# Length window for inductive effects in an on-chip wire

## Problem

A minimum-width copper signal wire is modelled as a uniform line of length $d$. It has frequency-independent resistance $r$, loop inductance $l$ and capacitance $c$ per length, no leakage, and a resistance-free return. The following values are assumed, so all results are the model's:

- resistivity $\rho$ = 30 Ω·nm;
- wire A (minimum width): 30 nm wide, 60 nm thick;
- wire B (for comparison): 1 µm wide, 1 µm thick, same resistivity;
- for both wires, $l$ = 0.5 nH/mm and $c$ = 0.2 pF/mm.

The line starts uncharged and its far end is open. An ideal voltage source at $x=0$ rises linearly from 0 to $V_0$ in $T$ = 10 ps, then stays at $V_0$.

By convention, inductance *matters* when both of these hold:

1. A wave front keeps more than $1/e$ of its height over one pass.
2. The input edge ends before the front completes a round trip.

**(a)** Derive the range of lengths in which inductance matters.

**(b)** Evaluate it for both wires.

**(c)** Find the cross-section at which the window opens.

**(d)** Compare the far-end responses at $d$ = 1 mm.

## Solution

### (a) The window

After a Laplace transform in time, the telegrapher's equations read

$$\partial_xV=-(r+sl)I,\qquad \partial_xI=-scV.$$

Hence $\partial_x^2V=\gamma^2V$ with $\gamma^2=sc(r+sl)$. The open end, $I(d)=0$, selects $V\propto\cosh\gamma(d-x)$. For $\operatorname{Re}s>0$ the transfer function is

$$H(s)=\frac{V(d)}{V(0)}=\frac1{\cosh\gamma d}=2\sum_{n=0}^\infty(-1)^n e^{-(2n+1)\gamma d}.\tag{1}$$

Define the flight time, lossless impedance, damping rate and attenuation exponent:

$$t_f=d\sqrt{lc},\qquad Z_0=\sqrt{\frac lc},\qquad a=\frac r{2l},\qquad \zeta=at_f=\frac{rd}{2Z_0}.$$

Then $\gamma d=t_f\sqrt{(s+a)^2-a^2}$. A standard Laplace pair gives the impulse response of one pass:

$$e^{-\gamma d}\;\longleftrightarrow\;e^{-\zeta}\delta(t-t_f)+\zeta e^{-at}\,\frac{I_1\!\left(a\sqrt{t^2-t_f^2}\right)}{\sqrt{t^2-t_f^2}}\,\theta(t-t_f).\tag{2}$$

Here $I_1$ is the modified Bessel function and $\theta$ the unit step. The response is a sharp front followed by a positive tail. Likewise, term $n$ of (1) starts at $(2n+1)t_f$.

**Upper limit.** By (2) the front arrives scaled by $e^{-\zeta}$. Condition 1 is therefore $\zeta<1$, or $d<2Z_0/r$.

**Lower limit.** Condition 2 is $T<2t_f$, or $d>T/(2\sqrt{lc})$.

To see what this threshold means, set $r=0$. By (1), a step of height $V_0$ then gives a far-end square wave that starts at $t_f$ and alternates between $2V_0$ and 0, with plateaus of duration $2t_f$. The ramp response is the step response averaged over the preceding interval $T$:

- For $T\le2t_f$ the interval fits inside one plateau, and the peak is $2V_0$.
- For $T>2t_f$ high and low plateaus cancel about $V_0$, leaving at most one high plateau in excess. The overshoot is at most $(2t_f/T)V_0$.

**Both limits together:**

$$\boxed{d_{\min}=\frac{T}{2\sqrt{lc}}<d<\frac2r\sqrt{\frac lc}=d_{\max}}\tag{3}$$

The capacitance cancels in the ratio, $d_{\max}/d_{\min}=4l/(rT)$. The window is empty for

$$T\ge T_c=\frac{4l}{r}.\tag{4}$$

### (b) Numbers

Both wires have $\sqrt{lc}$ = 10 ps/mm and $Z_0$ = 50 Ω, so

$d_{\min}$ = 10 ps / (2 × 10 ps/mm) = 0.500 mm.

With cross-section $S$, the resistance per length is $r=\rho/S$. For wire A:

- $r$ = 30 Ω·nm / (30 nm × 60 nm) = 16.7 Ω/µm;
- $d_{\max}$ = 2 × 50 Ω / (16.7 Ω/µm) = 6 µm;
- $T_c$ = 4 × 0.500 pH/µm / (16.7 Ω/µm) = 0.120 ps.

Since $T>T_c$, **wire A has no window**. Any length that satisfies condition 2 is too lossy for condition 1.

For wire B the same steps give $r$ = 30 Ω/mm and $T_c$ = 66.7 ps. Now $T<T_c$, and **inductance matters between 0.500 mm and 3.33 mm**.

### (c) Threshold cross-section

Insert $r=\rho/S$ in (4). At fixed $\rho$ and $l$, a window exists for

$$S>S_c=\frac{\rho T}{4l}.$$

Thus $S_c$ = 0.0300 Ω·µm × 10 ps / (4 × 0.500 pH/µm) = 0.150 µm². This is 83.3 times the cross-section of wire A.

How does the window widen as the wire is made larger? The plot shows both limits of (3) against $S$ at fixed $\rho$, $l$, $c$ and $T$ = 10 ps: $d_{\max}=2Z_0S/\rho$ grows in proportion to $S$ and crosses the constant $d_{\min}$ = 0.500 mm at $S_c$. Inductance matters only in the wedge between the two lines to the right of this crossing; the points mark $d_{\max}$ for wire A, far below $d_{\min}$, and for wire B, above it.

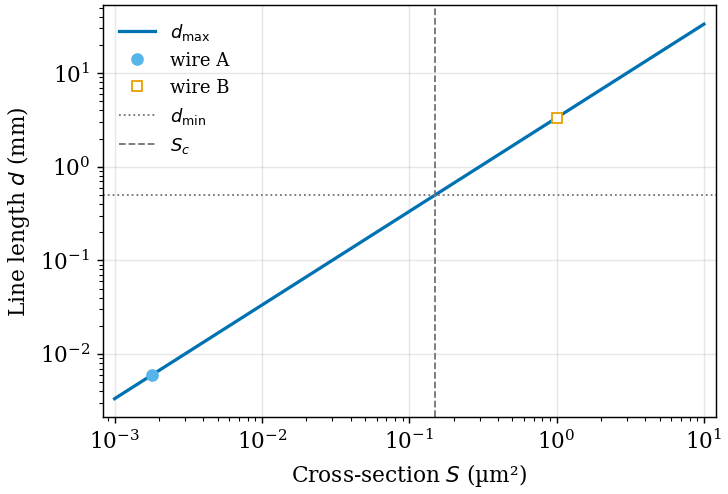

### (d) Far-end response

At $d$ = 1 mm both wires have $t_f$ = 10 ps, so condition 2 holds.

**Wire A:** $\zeta$ = 167. Expand (1) in powers of $s$:

$$\frac1H=1+b_1s+b_2s^2+\dots,$$

$$b_1=\frac{rcd^2}{2},\qquad b_2=\frac{r^2c^2d^4}{24}+\frac{lcd^2}{2}=\frac{r^2c^2d^4}{24}\left(1+\frac3{\zeta^2}\right).$$

The mean delay, defined as the first moment of the impulse response, is $-H'(0)=b_1$ = 1.67 ns, independent of $l$. Inductance first enters in $b_2$, which it raises by the fraction $3/\zeta^2$ = 1.08 × 10⁻⁴.

**Wire B:** $\zeta$ = 0.300. For $t_f<t<3t_f$ the terms $n\ge1$ of (1) have not yet started. The tail in (2) is positive, so the step response is at least $2e^{-\zeta}V_0$ throughout this interval. Because $T<2t_f$, the averaging interval from $t_f$ to $t_f+T$ lies within it. The far-end voltage $v$ under the ramp therefore obeys

$$v(t_f+T)\ge2e^{-\zeta}V_0.$$

With $2e^{-\zeta}$ = 1.48, wire B overshoots $V_0$ by at least 48 %.